# Young interference of the fluorescence of two independent emitters

## Premises

Two identical two-level emitters $j=1,2$ have ground state $|g\rangle$, excited state $|e\rangle$, transition frequency $\omega_0$ and lowering operator $\sigma_j=|g\rangle\langle e|_j$. Their positions are $\mathbf r_j$, with $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$. The positions are fixed except where an average over them is stated.

1. **Drive.** A classical plane wave, with positive-frequency part proportional to $e^{i\mathbf k_L\cdot\mathbf r-i\omega_Lt}$, drives both emitters with the same Rabi frequency $\Omega>0$ and detuning $\delta=\omega_L-\omega_0$. The rotating-wave approximation is made.
2. **Independence.** Each emitter has Markovian population decay at rate $\Gamma>0$ and pure dephasing at rate $\gamma_d\ge0$. The emitters have no mutual interaction, no collective decay and no common noise.
3. **Detection.** A detector of unit efficiency, without spectral filtering, receives one mode of wave vector $\mathbf k$, either a far-field direction or a guided wave. Both emitters couple to it equally, and no laser light reaches it.
4. **Retardation.** The travel time across the pair is kept in the optical phases and dropped in the slow evolution at the rates $\Gamma$, $\gamma_d$, $\Omega$ and $|\delta|$. Detection times are referred back to the moment of emission.

In the frame rotating at $\omega_L$, emitter $j$ has the Hamiltonian

$$
H_j=-\hbar\delta\,\sigma_j^\dagger\sigma_j+\frac{\hbar\Omega}{2}\left(e^{i\mathbf k_L\cdot\mathbf r_j}\sigma_j^\dagger+e^{-i\mathbf k_L\cdot\mathbf r_j}\sigma_j\right).
$$

We absorb the local laser phase by defining $S_j=e^{-i\mathbf k_L\cdot\mathbf r_j}\sigma_j$, and write $N_j=S_j^\dagger S_j$. Then $H_j=-\hbar\delta N_j+\tfrac12\hbar\Omega(S_j+S_j^\dagger)$ has the same form for both emitters. Premise 2 is expressed by the master equation $\dot\rho=(\mathcal L_1+\mathcal L_2)\rho$, with

$$
\mathcal L_j\rho=-\frac{i}{\hbar}[H_j,\rho]+\Gamma\,\mathcal D[S_j]\rho+2\gamma_d\,\mathcal D[N_j]\rho, \tag{1}
$$

where $\mathcal D[X]\rho=X\rho X^\dagger-\tfrac12(X^\dagger X\rho+\rho X^\dagger X)$.

## The stationary state

For one emitter let $p=\langle N\rangle$ and $\chi=\langle S\rangle$. With the commutators $[N,S]=-S$ and $[S^\dagger,S]=2N-1$, Eq. (1) gives the optical Bloch equations

$$
\dot\chi=(i\delta-\gamma)\chi+\frac{i\Omega}{2}(2p-1),\qquad
\dot p=-\Gamma p-\Omega\,\mathrm{Im}\,\chi, \tag{2}
$$

where $\gamma=\Gamma/2+\gamma_d$. Setting $\dot\chi=0$ yields

$$
\chi=-\frac{i\Omega(1-2p)}{2(\gamma-i\delta)},\qquad
\mathrm{Im}\,\chi=-\frac{\Omega\gamma(1-2p)}{2(\gamma^2+\delta^2)}.
$$

Inserting this in $\dot p=0$ gives $2p=s(1-2p)$, with the saturation parameter

$$
s=\frac{\Omega^2\gamma}{\Gamma(\gamma^2+\delta^2)}.
$$

Hence $1-2p=1/(1+s)$, and

$$
p=\frac{s}{2(1+s)},\qquad |\chi|^2=\frac{\Gamma}{2\gamma}\,\frac{s}{2(1+s)^2}. \tag{3}
$$

Every initial state relaxes to this solution. The difference $(\Delta p,\Delta\chi)$ of two solutions obeys the homogeneous part of Eq. (2), and the terms in $\Omega$ and $\delta$ cancel in

$$
\frac{d}{dt}\left(\Delta p^2+|\Delta\chi|^2\right)=-2\Gamma\,\Delta p^2-2\gamma\,|\Delta\chi|^2,
$$

so the difference decays to zero. If $\rho_s$ denotes the stationary state of one emitter, linearity then implies that $e^{\mathcal L_jt}$ takes any operator $X$ of that emitter to $\rho_s\,\mathrm{Tr}X$ at long times.

Since $\mathcal L_1$ and $\mathcal L_2$ act on different emitters, the propagator of the pair is the tensor product of the two single-emitter propagators. Any initial state of the pair is a sum of products $X\otimes Y$, and it therefore tends to $\rho_s\otimes\rho_s$. In this state expectation values factorize:

$$
\langle S_1^\dagger S_2\rangle=|\chi|^2,\qquad \langle N_1N_2\rangle=p^2. \tag{4}
$$

## The mean photon rate

Light from $\mathbf r_j$ reaches the detector with the propagation phase $e^{-i\mathbf k\cdot\mathbf r_j}$ relative to light from the origin. By premises 3 and 4, the positive-frequency source field is proportional to

$$
\sum_j e^{-i\mathbf k\cdot\mathbf r_j}\sigma_j=\sum_j e^{-i(\mathbf k-\mathbf k_L)\cdot\mathbf r_j}S_j .
$$

Removing the overall phase of the first term leaves the operator

$$
b(\phi)=S_1+e^{i\phi}S_2,\qquad \phi=(\mathbf k-\mathbf k_L)\cdot\mathbf r_{12}. \tag{5}
$$

In Glauber's theory of photodetection, counting rates are normally ordered moments of the field, to which the vacuum input of the detected mode contributes nothing. Let $\kappa$ be the rate at which a single excited emitter sends photons into this mode. The mean rate is then

$$
I=\kappa\langle b^\dagger b\rangle=\kappa\left[\langle N_1\rangle+\langle N_2\rangle+2\,\mathrm{Re}\left(e^{i\phi}\langle S_1^\dagger S_2\rangle\right)\right].
$$

Equations (3) and (4) turn this into

$$
I=2\kappa p\,(1+V\cos\phi),\qquad V=\frac{|\chi|^2}{p}=\frac{\Gamma}{2\gamma}\,\frac{1}{1+s}. \tag{6}
$$

The coefficient $V$ is the visibility $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$. Without pure dephasing $2\gamma=\Gamma$, and $V=1/(1+s)$.

The same rate can be written as

$$
I=2\kappa|\chi|^2(1+\cos\phi)+2\kappa\left(p-|\chi|^2\right).
$$

The first term is the interference of the two mean dipoles, whose phases are set by the laser, and it has full contrast. The second comes from the fluctuations $S_j-\chi$, which are uncorrelated between the emitters and add a background independent of $\phi$. As $s\to\infty$, $p\to1/2$ and $|\chi|^2\to0$, so the background remains and the fringes vanish.

## The equal-time coincidence rate

Let two detectors $A$ and $B$, with the same $\kappa$, receive the wave vectors $\mathbf k_A$ and $\mathbf k_B$. Write $b_A=b(\phi_A)$ and $b_B=b(\phi_B)$. The equal-time coincidence rate, per unit interval of delay, is

$$
G_{AB}=\kappa^2\langle b_A^\dagger b_B^\dagger b_Bb_A\rangle .
$$

A two-level emitter cannot be lowered twice, so $S_j^2=0$, and operators of different emitters commute. Consequently

$$
b_Bb_A=\left(e^{i\phi_A}+e^{i\phi_B}\right)S_1S_2. \tag{7}
$$

The two terms are the amplitudes for emitter 2 to supply detector $A$ while emitter 1 supplies $B$, and for the opposite assignment. Both take $|ee\rangle$ to $|gg\rangle$, so they add. Multiplying Eq. (7) from the left by its adjoint and using Eq. (4) gives

$$
G_{AB}=2\kappa^2p^2\left[1+\cos(\phi_A-\phi_B)\right]. \tag{8}
$$

The phase $\phi_A-\phi_B=(\mathbf k_A-\mathbf k_B)\cdot\mathbf r_{12}$ does not contain the laser wave vector. Because Eq. (7) is an operator identity, the state enters through the prefactor $\langle N_1N_2\rangle$ alone. The coincidence fringes thus have full contrast at any drive, detuning and dephasing rate, including the limit in which the fringes of Eq. (6) vanish.

Dividing by the product of the mean rates gives the normalized correlation

$$
g^{(2)}_{AB}(0)=\frac{G_{AB}}{I_AI_B}=\frac{1+\cos(\phi_A-\phi_B)}{2(1+V\cos\phi_A)(1+V\cos\phi_B)}. \tag{9}
$$

The denominator is positive, since $V<1$ for $s>0$. For a single detector, $\phi_A=\phi_B=\phi$, and

$$
g^{(2)}(0)=\frac{1}{(1+V\cos\phi)^2}. \tag{10}
$$

Here the pair rate $G=4\kappa^2p^2$ is independent of $\phi$, so the whole phase dependence of Eq. (10) comes from the mean rate. It follows that $g^{(2)}(0)<1$ where $\cos\phi>0$ and $g^{(2)}(0)>1$ where $\cos\phi<0$. For $\gamma_d=0$ the values at a bright and a dark fringe are

$$
g^{(2)}_{\rm bright}(0)=\left(\frac{1+s}{2+s}\right)^2,\qquad
g^{(2)}_{\rm dark}(0)=\left(\frac{1+s}{s}\right)^2 .
$$

As $s\to0$ the first tends to $1/4$ and the second diverges as $1/s^2$. Both tend to 1 as $s\to\infty$.

## Fluctuating positions

Now let $\mathbf r_j=\mathbf R_j+\mathbf u_j$. We take the displacements $\mathbf u_j$ to be independent, identically distributed Gaussian variables of zero mean, unaffected by the internal state. They vary slowly enough for the emitters to remain in the stationary state, and the measurement lasts long enough to sample their distribution. Equations (6) and (8) are then averaged over positions.

For a wave vector $\mathbf q$, the projection $\xi=\mathbf q\cdot\mathbf u_j$ is Gaussian with variance $w^2=\overline{(\mathbf q\cdot\mathbf u_j)^2}$, so that

$$
\overline{e^{\pm i\xi}}=\int_{-\infty}^{\infty}\frac{d\xi}{\sqrt{2\pi}\,w}\,e^{-\xi^2/2w^2}e^{\pm i\xi}=e^{-w^2/2}.
$$

Each emitter contributes one such factor. With $\mathbf R_{12}=\mathbf R_1-\mathbf R_2$,

$$
\overline{\cos(\mathbf q\cdot\mathbf r_{12})}=W(\mathbf q)\cos(\mathbf q\cdot\mathbf R_{12}),\qquad W(\mathbf q)=e^{-w^2},
$$

which defines the Debye–Waller factor $W$. The mean rate keeps the form (6), with $\phi$ evaluated at the mean positions and

$$
V=\frac{\Gamma}{2\gamma}\,\frac{W(\mathbf k-\mathbf k_L)}{1+s}. \tag{11}
$$

In Eq. (8) the cosine acquires the factor $W(\mathbf k_A-\mathbf k_B)$. For a single detector this factor is $W(\mathbf 0)=1$. Equation (10) therefore also holds with the visibility (11), provided the averaged pair rate is normalized by the square of the averaged mean rate.

## Illustration: two Stark-tuned dots in one waveguide

Model two InGaAs quantum dots as fixed two-level emitters ($W=1$) in a lossless waveguide that is uniform along $x$, with $\mathbf r_{12}=d\,\hat{\mathbf x}$. Separate gate voltages Stark-shift both transitions to the laser frequency, so that $\delta=0$. The following parameters are assumed, and the results are those of this model:

- vacuum wavelength $\lambda=$ 960 nm, with $k_0=2\pi/\lambda$;
- effective index of the guided mode $n=$ 3, taken as independent of frequency;
- separation $d=$ 2000 nm;
- decay rate $\Gamma=$ 1 ns$^{-1}$ and dephasing rate $\gamma_d=$ 0.1 ns$^{-1}$;
- fraction of the decay that enters the guide $\beta=$ 0.02, shared equally between the two directions, with the rest going into independent reservoirs.

These give $\Gamma/2\gamma=$ 0.833 and $\kappa=\beta\Gamma/2=$ 1.00 × 10⁷ s$^{-1}$. The guide also carries light from one dot to the other, which adds terms proportional to $\beta$ to Eq. (1). We work to leading order in $\beta$. The counting rates already contain their factors of $\kappa$, so the state is evaluated at $\beta=0$ with $\Gamma$ fixed, where premise 2 holds.

The laser arrives from free space at an angle $\theta$ to the normal, with wave-vector component $k_0\sin\theta$ along the guide. Detectors at the two ends receive $\mathbf k=\pm nk_0\hat{\mathbf x}$, and Eq. (5) gives

$$
\phi_\pm=(\pm n-\sin\theta)\,k_0d .
$$

The separation is $nd/\lambda=$ 6.25 guided wavelengths. Choosing $\sin\theta=\lambda/4d$, or $\theta=$ 6.89 degrees, gives $\phi_+/\pi=$ 12 and $\phi_-/\pi=$ −13. The $+$ end then lies on a bright fringe and the $-$ end on a dark one. Equations (6) and (10), with $\Omega=\sqrt{s\Gamma\gamma}$, yield:

| $s$ | $\Omega$ (ns$^{-1}$) | $V$ | $I_+$ (s$^{-1}$) | $I_-$ (s$^{-1}$) | $g^{(2)}_{++}(0)$ | $g^{(2)}_{--}(0)$ |
|---|---|---|---|---|---|---|
| 0.1 | 0.245 | 0.758 | 1.60 × 10⁶ | 2.20 × 10⁵ | 0.324 | 17.0 |
| 1 | 0.775 | 0.417 | 7.08 × 10⁶ | 2.92 × 10⁶ | 0.498 | 2.94 |
| 10 | 2.45 | 0.0758 | 9.78 × 10⁶ | 8.40 × 10⁶ | 0.864 | 1.17 |

The travel time $nd/c$ between the dots, multiplied by the largest rate in the problem, is 4.9 × 10⁻⁵, in keeping with premise 4.

At each drive the bright end has $g^{(2)}(0)<1$ and the dark end has $g^{(2)}(0)>1$, and both values approach 1 as saturation reduces $V$. The phase difference $\phi_+-\phi_-=2nk_0d$ equals 25 times $\pi$, an odd multiple, whatever the angle $\theta$. By Eq. (8), the equal-time coincidence rate between the two ends is zero at every drive, although each end receives light.

The bunching at the dark end levels off at weak drive, where dephasing limits $g^{(2)}(0)$ to 36, whereas for $\gamma_d=0$ it grows as $1/s^2$. The figure shows Eq. (10) against $s$ at both ends of the guide, for $\Gamma=$ 1 ns$^{-1}$ with $\gamma_d=$ 0.1 ns$^{-1}$ and with $\gamma_d=0$. The bright end is much less sensitive to dephasing, which raises its weak-drive limit only from $1/4$ to 0.298, and all four curves approach 1 in saturation.

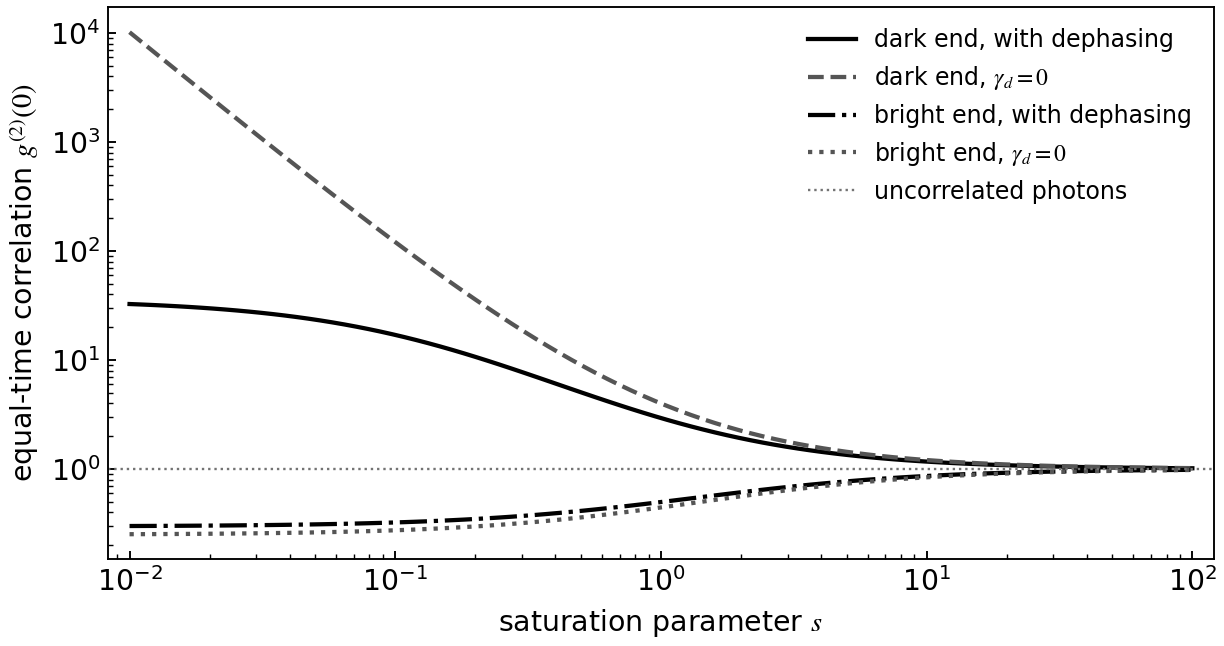

